## Acid loss during the bake and the dose equivalent of a temperature error

A temperature error in the post-exposure bake shifts a printed edge as a change of exposure dose would. The size of that equivalent dose rests on one assumption in particular: the acid concentration set by the exposure stays constant throughout the bake. This section drops that assumption and derives the first correction for an EUV chemically amplified resist baked at 100 °C for 60 s.

### Premises and conventions

Let $E$ be the exposure dose and $I(x)$ the relative image, which does not depend on $E$. The exposure produces the acid concentration

$$H_0(x)=c\,E\,I(x),$$

measured in units of a fixed reference concentration, with $c$ independent of the bake temperature. Acid catalyses deprotection and is not consumed by it. The fraction $P$ of groups still protected obeys

$$\frac{dP}{dt'}=-k(T)\,H^m P,\qquad k(T)=A\,e^{-E_a/(k_BT)},$$

where $t'$ runs from 0 to the bake time $t$, $T$ is the absolute temperature, constant during the bake, and $E_a$ is an energy per molecule. Acid diffusion and quencher are left out of the model. With $P=1$ at the start, integration gives $P=e^{-U}$, where

$$U=k(T)\int_0^t H^m\,dt'.$$

The developed edge lies where $U$ equals a fixed threshold $U^*$. The image log-slope is $\mathrm{ILS}=|d\ln I/dx|$ at the edge, with the natural logarithm. The two edges of the feature are mirror images, and all changes are taken to first order in the temperature error $dT$.

### Where the assumption enters

If the acid is constant, $H=H_0$ can be taken out of the integral:

$$U=k(T)\,t\,H_0^m .$$

This step does two things. It replaces the history of the acid by its initial value, and it leaves $k(T)$ as the one factor that depends on temperature. At fixed position and bake time,

$$\frac{dU}{U}=m\,\frac{dE}{E}+\frac{E_a}{k_BT^2}\,dT .$$

The dose change that produces the same $dU$ as the temperature error is therefore

$$\varepsilon_0=\left(\frac{dE}{E}\right)_{\rm eq}=\frac{E_a\,dT}{m\,k_BT^2}.$$

To find the edge shift, follow the point at which $U=U^*$. An equivalent dose change $\varepsilon$ must be balanced by the change of image intensity along the shift $dx$:

$$m\,\varepsilon+m\,\frac{d\ln I}{dx}\,dx=0,\qquad |dx|=\frac{|\varepsilon|}{\mathrm{ILS}} .$$

The two edges move in opposite directions, so their shifts add in the linewidth:

$$|d\mathrm{CD}|_0=\frac{2|\varepsilon_0|}{\mathrm{ILS}}=\frac{2E_a|dT|}{m\,k_BT^2\,\mathrm{ILS}} .$$

### Letting the acid decay

Now let acid be lost during the bake by a first-order reaction with its own Arrhenius rate:

$$\frac{dH}{dt'}=-k_\ell(T)\,H,\qquad k_\ell(T)=A_\ell\,e^{-E_\ell/(k_BT)} .$$

The solution $H=H_0e^{-k_\ell t'}$ changes the integral to

$$U=k\,t\,H_0^m\,f(\lambda),\qquad f(\lambda)=\frac{1-e^{-\lambda}}{\lambda},\qquad \lambda=m\,k_\ell\,t .$$

The factor $f$ is the mean of $(H/H_0)^m$ over the bake. It does not depend on $H_0$, because the loss is of first order. Hence $U$ is still proportional to $E^m$, and the conversion from equivalent dose to edge shift keeps its form. What changes is the response to temperature, since $f$ now depends on $T$ through $k_\ell$.

For small $\lambda$, the mean is

$$f=\frac1t\int_0^t\left(1-m k_\ell t'\right)dt'+O(\lambda^2)=1-\frac{\lambda}{2}+O(\lambda^2).$$

The factor $1/2$ is the mean of $t'/t$ over the bake. At fixed bake time, $d\lambda/\lambda=E_\ell\,dT/(k_BT^2)$, so

$$d\ln f=-\frac{\lambda}{2}\,\frac{E_\ell\,dT}{k_BT^2}+O(\lambda^2)\,dT .$$

Adding this to $d\ln k$ and dividing by $m$ gives the corrected dose equivalent:

$$\varepsilon=\frac{dT}{m\,k_BT^2}\left[E_a-\frac{m k_\ell t}{2}\,E_\ell+O(\lambda^2)\right].$$

The first correction to the linewidth change is thus a factor:

$$|d\mathrm{CD}|\simeq|d\mathrm{CD}|_0\left|1-\frac{E_\ell}{E_a}\,\frac{m k_\ell t}{2}\right| .$$

For $E_\ell>0$ the two contributions have opposite signs. A hotter bake speeds up deprotection, but it also removes acid sooner.

### The correction without expansion

The loss model can be differentiated without assuming small $\lambda$. From the expression for $f$,

$$\frac{d\ln f}{d\ln\lambda}=\frac{\lambda}{e^\lambda-1}-1=-(1-s),\qquad s=\frac{\lambda}{e^\lambda-1},$$

and therefore

$$\varepsilon=\frac{E_a-(1-s)E_\ell}{m\,k_BT^2}\,dT .$$

Writing $1/s=\int_0^1e^{\lambda u}\,du$ shows that $s$ falls steadily from 1 towards 0 as $\lambda$ grows from 0. If $0<E_\ell\le E_a$, the bracket $E_a-(1-s)E_\ell$ stays positive and below $E_a$: acid loss weakens the temperature response without reversing it. If $E_\ell>E_a$, the response passes through zero at $1-s=E_a/E_\ell$ and changes sign for larger $\lambda$.

The error of the first correction can also be bounded. With $y=\lambda/2$, the identity $s=y\coth y-y$ and the partial-fraction expansion of $\coth y$ give

$$\frac{\lambda}{2}-(1-s)=y\coth y-1=\sum_{n=1}^{\infty}\frac{2y^2}{y^2+n^2\pi^2}.$$

Every term is positive and smaller than $2y^2/(n^2\pi^2)$. Since $\sum 1/n^2=\pi^2/6$,

$$0<\frac{\lambda}{2}-(1-s)<\frac{\lambda^2}{12}.$$

The first correction therefore overstates the effect of acid loss, by less than $(E_\ell/E_a)\lambda^2/12$ as a fraction of $\varepsilon_0$.

### Size for the EUV resist bake

Take a model resist with assumed values $E_a=$ 1.0 eV, $m=$ 1.5, $E_\ell=$ 0.8 eV and, at the nominal bake temperature, $k_\ell=$ 0.004 s⁻¹. The image log-slope is assumed to be 0.15 nm⁻¹. The bake is 0.1 K too hot, at a nominal temperature of 373.15 K.

With constant acid, the dose equivalent is 0.556% and the linewidth changes by 0.0741 nm. With acid loss, $\lambda=$ 0.360. The first correction lowers the dose equivalent by 14.4% of its original value, to 0.476%, and the linewidth change to 0.0634 nm. The unexpanded loss model gives a reduction of 13.5% and a linewidth change of 0.0641 nm.

The following table varies the assumed loss rate and keeps the other parameters fixed. Reductions are fractions of the constant-acid result.

| Loss rate | $\lambda$ | First correction: reduction (%) | Unexpanded model: reduction (%) |
|---|---:|---:|---:|
| half the assumed value | 0.180 | 7.20 | 6.98 |
| assumed value | 0.360 | 14.4 | 13.5 |
| twice the assumed value | 0.720 | 28.8 | 25.4 |

The first correction doubles with the loss rate. The unexpanded reduction grows more slowly, because $(1-s)/\lambda$ decreases as $\lambda$ increases: it equals $\int_0^1 u\,e^{-\lambda u}\,du$ divided by $\int_0^1 e^{-\lambda u}\,du$, which is the mean of $u$ under a weight that shifts towards small $u$.

Replacing $1-s$ by its first-order term $\lambda/2$ turns the reduction into a straight line in the loss rate, plotted here with the unexpanded result for $E_a=$ 1.0 eV, $E_\ell=$ 0.8 eV, $m=$ 1.5 and a bake of 60 s. The two curves start together, and the line then rises further and further above the unexpanded model. At the assumed loss rate, marked by the vertical line, the gap is still small.

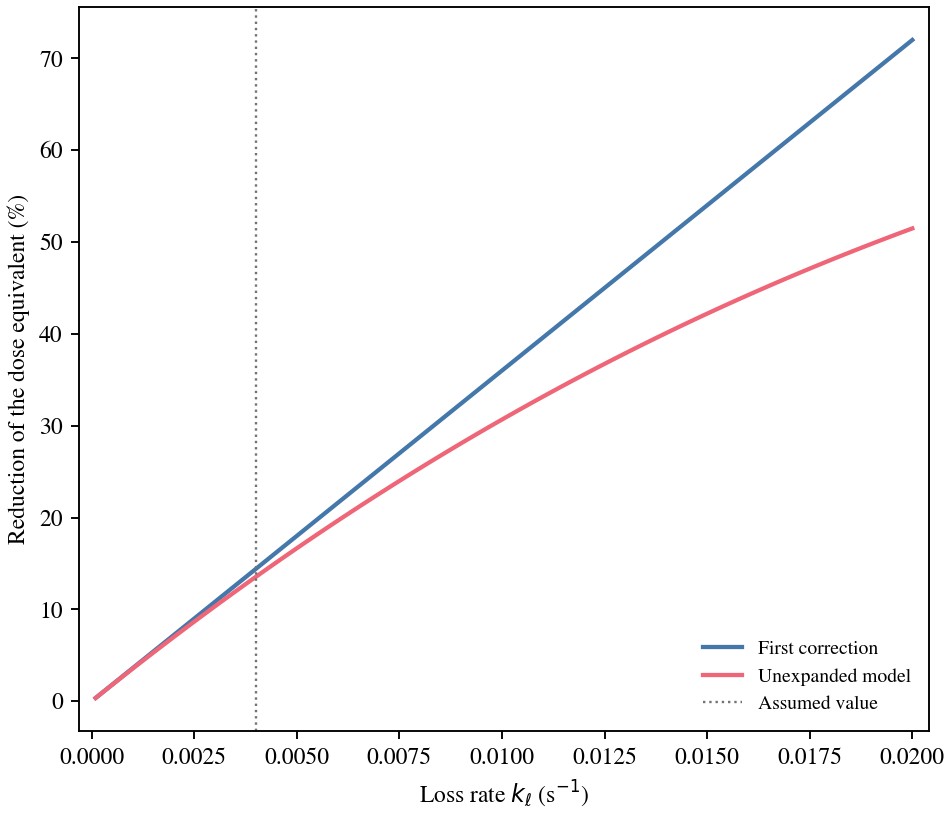

### Consequence for dose correction

Suppose the temperature error is known and the dose is changed by $-\varepsilon_0$ to cancel it. If acid is lost during the bake, the net equivalent dose error is

$$\varepsilon-\varepsilon_0=-\frac{(1-s)E_\ell\,dT}{m\,k_BT^2}.$$

For a bake that is too hot this is negative: the constant-acid formula has overcorrected the dose. In the model resist, the remaining linewidth error is 0.0100 nm in magnitude. It vanishes to first order if the dose is changed by $-\varepsilon$ instead.

The quantity $s$ can be obtained from a change of bake time. At fixed temperature, $d\ln(tf)/d\ln t=s$, so the dose $E_s$ that holds the edge at a fixed position obeys

$$\frac{\partial\ln E_s}{\partial\ln t}=-\frac{s}{m}.$$

Constant acid gives a slope of magnitude $1/m=$ 0.667, whereas the model resist with acid loss gives 0.554. Once $m$ is known, this slope fixes $s$ without a separate value of $k_\ell$.

A temperature series at fixed bake time gives a different combination:

$$-m\,k_BT^2\,\frac{\partial\ln E_s}{\partial T}=E_a-(1-s)E_\ell .$$

For the model resist this effective activation energy is 0.865 eV. Put in place of $E_a$ in the constant-acid formula, it gives the full response at that temperature and bake time. The acid-loss correction is then already included and must not be applied a second time.